# Calibrating the spread of a finite committee of interatomic models

A committee is a set of $M$ parametrisations of an interatomic model, each of which predicts the same quantity $y$, such as the energy difference between two crystal phases. To calibrate it is to find the factor $\alpha$ by which the spread of its predictions must be scaled to match the spread of the reference values. The problems below construct an unbiased estimate of $\alpha^2$ for finite $M$ and apply it to sixteen models of BaTiO₃. At each stop marked **Predict**, commit to an answer before reading on.

## Premises and notation

A *case* is one evaluation of $y$, for instance for one pair of structures. It consists of $M\ge 2$ predictions $y_1,\dots,y_M$ and one reference value $y_{\rm ref}$. We adopt three premises.

1. The predictions in a case are independent Gaussian variables with mean $\mu$ and variance $\sigma^2>0$. Both $\mu$ and $\sigma$ are unknown and may change from case to case.
2. The reference value is Gaussian and independent of the predictions. It has the same mean $\mu$ and the variance $\alpha^2\sigma^2$, where $\alpha>0$ is common to all cases.
3. Different cases are statistically independent.

Angle brackets denote an average over repeated draws of the predictions and the reference, at fixed $\mu$ and $\sigma$. An estimate is *unbiased* if its average equals the quantity it estimates. The committee mean and the sample variance are

$$\bar y=\frac1M\sum_{i=1}^M y_i,\qquad s^2=\frac{1}{M-1}\sum_{i=1}^M (y_i-\bar y)^2 .$$

The calibration uses $N$ validation cases, labelled $n$, whose reference values are known.

## Problem 1. Known centre and width

Suppose that $\mu_n$ and $\sigma_n$ were known in each validation case. Find the maximum-likelihood estimate of $\alpha^2$ and its average. Then write the corresponding quantity that can be computed from a finite committee.

**Solution.** Put $a=\alpha^2$. By premises 2 and 3 the likelihood $L$ of the reference values is a product of Gaussian densities with variances $a\sigma_n^2$. Dropping the terms that do not contain $a$,

$$\frac{\ln L}{N}=-\frac12\ln a-\frac{Q_0}{2a},\qquad Q_0=\frac1N\sum_{n=1}^N\frac{(y_{{\rm ref},n}-\mu_n)^2}{\sigma_n^2}.$$

The derivative with respect to $a$ is $(Q_0-a)/(2a^2)$. It changes from positive to negative at $a=Q_0$, which is therefore the maximum. Each term of the sum has the average $\alpha^2$, so $Q_0$ is unbiased.

A finite committee supplies $\bar y$ in place of $\mu$ and $s^2$ in place of $\sigma^2$. These two replacements give

$$Q=\frac1N\sum_{n=1}^N z_n^2,\qquad z^2=\frac{(y_{\rm ref}-\bar y)^2}{s^2}. \tag{1}$$

> **Predict.** Does each replacement raise the average, lower it, or leave it unchanged? Write down one answer for the denominator and one for the numerator. Problems 3 and 4 settle them.

## Problem 2. The joint distribution of mean and variance

Show that $\bar y$ and $s^2$ are independent, and find their distributions.

**Solution.** The variables $x_i=(y_i-\mu)/\sigma$ are independent standard Gaussians, meaning that they have mean zero and variance one. Their joint density is proportional to $\exp(-\tfrac12\sum_i x_i^2)$ and depends on the vector $\mathbf x$ through its length.

> **Predict.** Which linear changes of variables leave this density unchanged, and which direction should become a coordinate axis?

Orthogonal transformations preserve both length and volume, and the direction to single out is the one that measures the mean. Choose an orthogonal matrix $O$ whose first row is $(1,\dots,1)/\sqrt M$, and set $\boldsymbol\xi=O\mathbf x$. The components $\xi_j$ are again independent standard Gaussians. With $\bar x$ the mean of the $x_i$, the first component is $\xi_1=\sqrt M\,\bar x$, so

$$\bar y=\mu+\frac{\sigma}{\sqrt M}\,\xi_1 . \tag{2}$$

Because the length is preserved,

$$u\equiv\frac{(M-1)s^2}{\sigma^2}=\sum_{i=1}^M x_i^2-M\bar x^2=\sum_{j=2}^M\xi_j^2 . \tag{3}$$

The mean is built from $\xi_1$ and the sample variance from the other components, so the two are independent. By (2), $\bar y$ is Gaussian with variance $\sigma^2/M$.

By (3), $u$ is the squared radius $\rho^2$ of a standard Gaussian vector in $\nu=M-1$ dimensions. A spherical shell carries a probability proportional to $\rho^{\nu-1}e^{-\rho^2/2}\,d\rho$. Substituting $u=\rho^2$ and normalising with the gamma integral gives the chi-squared density with $\nu$ degrees of freedom,

$$p(u)=\frac{u^{\nu/2-1}e^{-u/2}}{2^{\nu/2}\,\Gamma(\nu/2)},\qquad u>0. \tag{4}$$

## Problem 3. The average of the inverse variance

Find $\langle s^2\rangle$, $\langle 1/s^2\rangle$ and $\langle 1/s^4\rangle$, and state for which $M$ each is finite.

**Solution.** Multiply (4) by $u^k$ and substitute $v=u/2$:

$$\langle u^k\rangle=\frac{2^k}{\Gamma(\nu/2)}\int_0^\infty v^{\nu/2+k-1}e^{-v}\,dv=2^k\,\frac{\Gamma(\nu/2+k)}{\Gamma(\nu/2)} . \tag{5}$$

The integral converges at its lower limit if $\nu/2+k>0$ and diverges otherwise. For $k=1$ the recurrence $\Gamma(x+1)=x\,\Gamma(x)$ gives $\langle u\rangle=\nu$. Since $s^2=\sigma^2u/\nu$, we have $\langle s^2\rangle=\sigma^2$ for every $M\ge2$: the sample variance is unbiased.

> **Predict.** Is $\langle 1/s^2\rangle$ then smaller than, equal to, or larger than $1/\sigma^2$?

It is larger, by Jensen's inequality, because the reciprocal is strictly convex on the positive numbers. To find the factor, take $k=-1$ in (5):

$$\langle u^{-1}\rangle=\frac{1}{2(\nu/2-1)}=\frac1{M-3}.$$

With $1/s^2=(M-1)/(\sigma^2u)$ this becomes

$$\left\langle\frac1{s^2}\right\rangle=\frac{M-1}{M-3}\,\frac1{\sigma^2},\qquad M>3. \tag{6}$$

For $M=3$ the integrand in (5) behaves as $1/v$ near zero, and for $M=2$ as $v^{-3/2}$. Both integrals diverge: draws in which the members nearly agree carry enough probability to make the average infinite.

For $k=-2$ the recurrence is used twice and gives $\langle u^{-2}\rangle=1/[(\nu-2)(\nu-4)]$. Hence

$$\left\langle\frac1{s^4}\right\rangle=\frac{(M-1)^2}{(M-3)(M-5)}\,\frac1{\sigma^4},\qquad M>5. \tag{7}$$

## Problem 4. Removing the bias

Find $\langle Q\rangle$ for $M>3$, and construct from $Q$ an unbiased estimate of $\alpha^2$.

**Solution.** Write the residual in the numerator of (1) as

$$r=y_{\rm ref}-\bar y=(y_{\rm ref}-\mu)-(\bar y-\mu).$$

> **Predict.** The second bracket enters with a minus sign. Is its variance added to that of the first, or subtracted?

It is added. The brackets are independent and have zero mean, so the cross term in $\langle r^2\rangle$ vanishes and the two squares remain. By premise 2 and equation (2), $r$ is Gaussian with zero mean and

$$\langle r^2\rangle=\kappa\,\sigma^2,\qquad \kappa\equiv\alpha^2+\frac1M . \tag{8}$$

The sample variance is independent of $\bar y$ by Problem 2, and the reference is independent of both by premise 2. Thus $r$ and $s^2$ are independent, and the average of $z^2$ factorises into (8) times (6). The unknown $\sigma^2$ cancels, so every case has the same average, whatever its width:

$$\langle Q\rangle=\langle r^2\rangle\left\langle\frac1{s^2}\right\rangle=\frac{M-1}{M-3}\left(\alpha^2+\frac1M\right). \tag{9}$$

Both replacements made in Problem 1 raise the average. For a committee that needs no scaling, $\alpha=1$, equation (9) gives 3.75 at $M=4$, 1.23 at $M=16$ and 1.05 at $M=64$.

Which of the two replacements contributes more to the excess? The figure shows $\langle Q\rangle$ against $M$ for $\alpha=1$, together with the average $(M-1)/(M-3)$ obtained by replacing only $\sigma^2$ and the average $1+1/M$ obtained by replacing only $\mu$. All three curves approach the unbiased value from above as $M$ grows, but the replacement of $\sigma^2$ by $s^2$ contributes more at every size and causes most of the steep rise for the smallest committees.

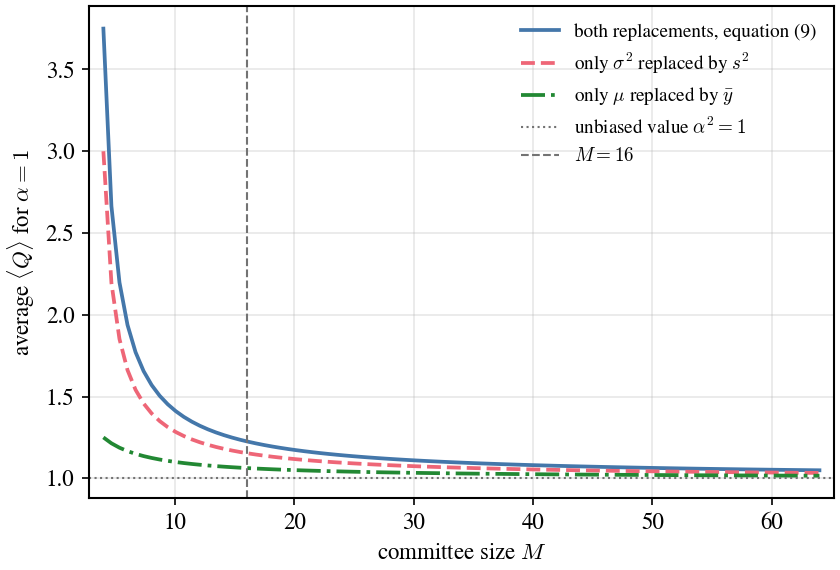

> **Predict.** Will a larger validation set remove this excess?

It will not, because $N$ does not appear in (9). The bias of $Q$ is

$$b=\langle Q\rangle-\alpha^2=\frac{2\kappa}{M-3}+\frac1M , \tag{10}$$

which is positive for every finite $M>3$. Equation (9) is linear in $\alpha^2$, however, so we can solve it for $\alpha^2$ and put the observed $Q$ in place of its average. Marking estimates with a hat,

$$\boxed{\;\hat\alpha^2=-\frac1M+\frac{M-3}{M-1}\,\frac1N\sum_{n=1}^N\frac{(y_{{\rm ref},n}-\bar y_n)^2}{s_n^2}\;} \tag{11}$$

Averaging (11) with the help of (9) returns $\langle\hat\alpha^2\rangle=\alpha^2$ for $M>3$ and any $N\ge1$. The factor $(M-3)/(M-1)$ compensates for the fluctuation of $s^2$, and the term $-1/M$ for that of $\bar y$. This step needs premises 1 and 2 but not premise 3, since the average of a sum is the sum of the averages even for correlated terms.

## Problem 5. The scatter of the estimate

Find the variance of $\hat\alpha^2$. At what $N$ does the bias of $Q$ equal the standard deviation of $Q$? Does the absence of bias carry over to a square root?

**Solution.** Define $\hat\kappa=\hat\alpha^2+1/M$. By (11) it is the mean of $N$ terms $w=z^2(M-3)/(M-1)$, each with the average $\kappa$.

> **Predict.** Four members suffice for a finite average of $w$. How many are needed for a finite variance?

Six are needed, because $w^2$ contains $1/s^4$ and (7) requires $M>5$. A Gaussian variable with zero mean has a fourth moment equal to three times its squared variance, so $\langle r^4\rangle=3\kappa^2\sigma^4$. Combining this with (7),

$$\langle w^2\rangle=3\kappa^2\,\frac{M-3}{M-5},\qquad \langle w^2\rangle-\kappa^2=2\kappa^2\,\frac{M-2}{M-5}.$$

By premise 3 the $N$ terms are independent, and the constant $1/M$ does not affect a variance. Therefore

$$\operatorname{Var}\hat\alpha^2=\frac{2\kappa^2}{N}\,\frac{M-2}{M-5},\qquad M>5. \tag{12}$$

The standard deviation of $Q$ is larger than that of $\hat\alpha^2$ by the factor $(M-1)/(M-3)$. The correction thus reduces the scatter as well as removing the bias. Setting the standard deviation of $Q$ equal to the bias (10) and solving for $N$ gives

$$N_*=\frac{2(M-2)}{M-5}\left[\frac{(M-1)\,\kappa}{(M-3)\,b}\right]^2 . \tag{13}$$

For $N>N_*$ the bias of $Q$ exceeds its standard deviation.

The absence of bias is a property of $\hat\alpha^2$ as defined in (11), and nonlinear operations need not preserve it. For a fluctuating quantity $X\ge0$ with finite mean,

$$\langle\sqrt X\rangle^2=\langle X\rangle-\operatorname{Var}\sqrt X<\langle X\rangle .$$

The square root of $\hat\kappa$, for example, is on average below $\sqrt\kappa$. Moreover, $\hat\alpha^2$ is negative when $Q<(M-1)/[M(M-3)]$, an event of nonzero probability. Replacing such values by zero would raise the average above $\alpha^2$.

## Problem 6. Rescaling the members

For $\hat\alpha^2>0$, let $\hat\alpha$ be its positive root. Find an increasing linear map of the predictions that keeps their mean and multiplies their sample variance by $\hat\alpha^2$. For a new case, outside the validation set, what does the new sample variance estimate?

**Solution.** A map $y_i'=A+By_i$ multiplies the sample variance by $B^2$, so $B=\hat\alpha$. Keeping the mean requires $A=(1-\hat\alpha)\bar y$. Hence

$$y_i'=\bar y+\hat\alpha\,(y_i-\bar y),\qquad s'^2=\hat\alpha^2s^2 . \tag{14}$$

By premise 3 the new $s^2$ is independent of $\hat\alpha^2$. Averaging over all validation sets, with either sign of $\hat\alpha^2$, gives $\langle\hat\alpha^2s^2\rangle=\alpha^2\sigma^2$. This is the variance of the reference about the centre $\mu$.

> **Predict.** Is it also the mean squared error of the committee's prediction $\bar y$?

It falls short of that error by $\sigma^2/M$, as (8) shows. The map leaves $\bar y$ where it was, together with its fluctuation about $\mu$. An unbiased estimate of the mean squared error $\langle(y_{\rm ref}-\bar y)^2\rangle$ is

$$\delta^2=\hat\kappa\,s^2=s'^2+\frac{s^2}{M}. \tag{15}$$

## Problem 7. An interval for the reference value

For known $\alpha$, construct an interval about $\bar y$ that contains $y_{\rm ref}$ with a chosen probability $P$.

**Solution.** Form the ratio

$$T=\frac{y_{\rm ref}-\bar y}{\sqrt\kappa\,s}=\frac{r/(\sqrt\kappa\,\sigma)}{\sqrt{u/\nu}} .$$

> **Predict.** The numerator on the right is a standard Gaussian. Is $T$ one as well?

It is not, since (9) gives $\langle T^2\rangle=(M-1)/(M-3)>1$ for $M>3$. By Student's theorem, a standard Gaussian divided by $\sqrt{u/\nu}$, with $u$ an independent chi-squared variable of $\nu$ degrees of freedom, has the density

$$f(t)=\frac{\Gamma(M/2)}{\sqrt{\nu\pi}\;\Gamma(\nu/2)}\left(1+\frac{t^2}{\nu}\right)^{-M/2},\qquad \nu=M-1 .$$

Define $t_P$ by $\int_{-t_P}^{t_P}f(t)\,dt=P$. Over repeated draws of the predictions and the reference, the interval

$$\bar y\pm t_P\sqrt\kappa\;s \tag{16}$$

contains $y_{\rm ref}$ with probability $P$. For $M=16$ and $P=$ 0.95, solving the defining equation gives $t_P=$ 2.13.

## Problem 8. Calibrating sixteen models of BaTiO₃

Sixteen force fields predict $y=E_{\rm tet}-E_{\rm cub}$, the energy of tetragonal BaTiO₃ minus that of cubic BaTiO₃, per formula unit. A negative $y$ means that the tetragonal phase lies lower. Each case belongs to a different imposed cell volume.

All energies in this problem and the next are made up for the exercise, and premises 1 to 3 are assumed to hold for them. The results therefore describe this model committee and are not properties of the material. From the eight validation cases below, find $Q$, $\hat\alpha^2$, its standard deviation and $N_*$.

| Case | $\bar y$ (meV) | $s$ (meV) | $y_{\rm ref}$ (meV) |
|---|---|---|---|
| 1 | -12.0 | 1.0 | -9.5 |
| 2 | -8.0 | 0.8 | -9.2 |
| 3 | -15.0 | 1.5 | -19.5 |
| 4 | -5.0 | 0.5 | -4.6 |
| 5 | -20.0 | 2.0 | -16.0 |
| 6 | -10.0 | 1.2 | -13.0 |
| 7 | -3.0 | 0.6 | -2.7 |
| 8 | -18.0 | 1.6 | -13.2 |

**Solution.** By (1), the values of $z^2$ are, in order, 6.25, 2.25, 9.00, 0.64, 4.00, 6.25, 0.25 and 9.00. Their mean is $Q=$ 4.705. For $M=16$, equation (11) reads

$$\hat\alpha^2=\frac{13}{15}\,Q-\frac1{16}.$$

> **Predict.** Which correction takes more away from $Q$, the factor or the subtracted term?

The factor does. It removes $2Q/15=$ 0.627, whereas the subtracted term removes 0.0625. The result is $\hat\alpha^2=$ 4.015, so $\hat\alpha=$ 2.00. The uncorrected $Q$ lies 17 percent above $\hat\alpha^2$ and would have given the scale factor $\sqrt Q=$ 2.17.

To evaluate (10), (12) and (13), we put the estimate $\hat\kappa=$ 4.078 in place of $\kappa$. The estimated standard deviation of $\hat\alpha^2$ is then 2.3, the estimated bias of $Q$ is 0.69, and $N_*$ is about 118. Eight cases lie below this crossover, so the scatter of $Q$ is here larger than its bias.

## Problem 9. Which phase lies lower?

At a further cell volume, for which no reference value is known, the sixteen predictions in meV per formula unit are, in ascending order:

-4.8, -4.4, -4.0, -3.8, -3.6, -3.4, -3.2, -3.1, -2.9, -2.8, -2.7, -2.5, -2.2, -1.9, -1.6, -1.1.

Rescale the committee with the factor from Problem 8. Decide whether the interval (16) with $P=$ 0.95 fixes the sign of the reference energy difference.

**Solution.** The mean is $\bar y=$ -3.00 meV and the sample standard deviation is $s=$ 1.01 meV. The map (14) keeps the mean and widens the spread to $s'=$ 2.02 meV. The lowest member moves to -6.61 meV and the highest to 0.81 meV. The highest member changes sign, and the other fifteen stay negative. By (15), the estimated root-mean-square error of $\bar y$ is $\delta=$ 2.03 meV.

> **Predict.** All sixteen original models place the tetragonal phase lower, and fifteen still do after rescaling. Does the interval exclude zero?

Without calibration, that is with $\alpha=1$ and $\kappa=17/16$, the interval (16) runs from -5.21 to -0.79 meV and excludes zero. With $\hat\kappa$ in place of $\kappa$, it runs from -7.34 to 1.34 meV and includes zero. The calibrated interval thus admits either ordering of the phases.

The probability $P$ was derived for the true $\kappa$, so we also ask how far the calibration would have to move to change this verdict. The upper end of (16) reaches zero when $\alpha^2$ equals

$$\alpha_c^2=\frac{\bar y^2}{t_P^2\,s^2}-\frac1M ,$$

which is 1.89 here. The estimate $\hat\alpha^2=$ 4.02 exceeds this threshold by 2.1, less than its estimated standard deviation of 2.3. The model committee therefore predicts an energy difference of -3.0 meV per formula unit with an estimated root-mean-square error of 2.0 meV, and its calibration on eight cases does not establish the sign at the chosen probability.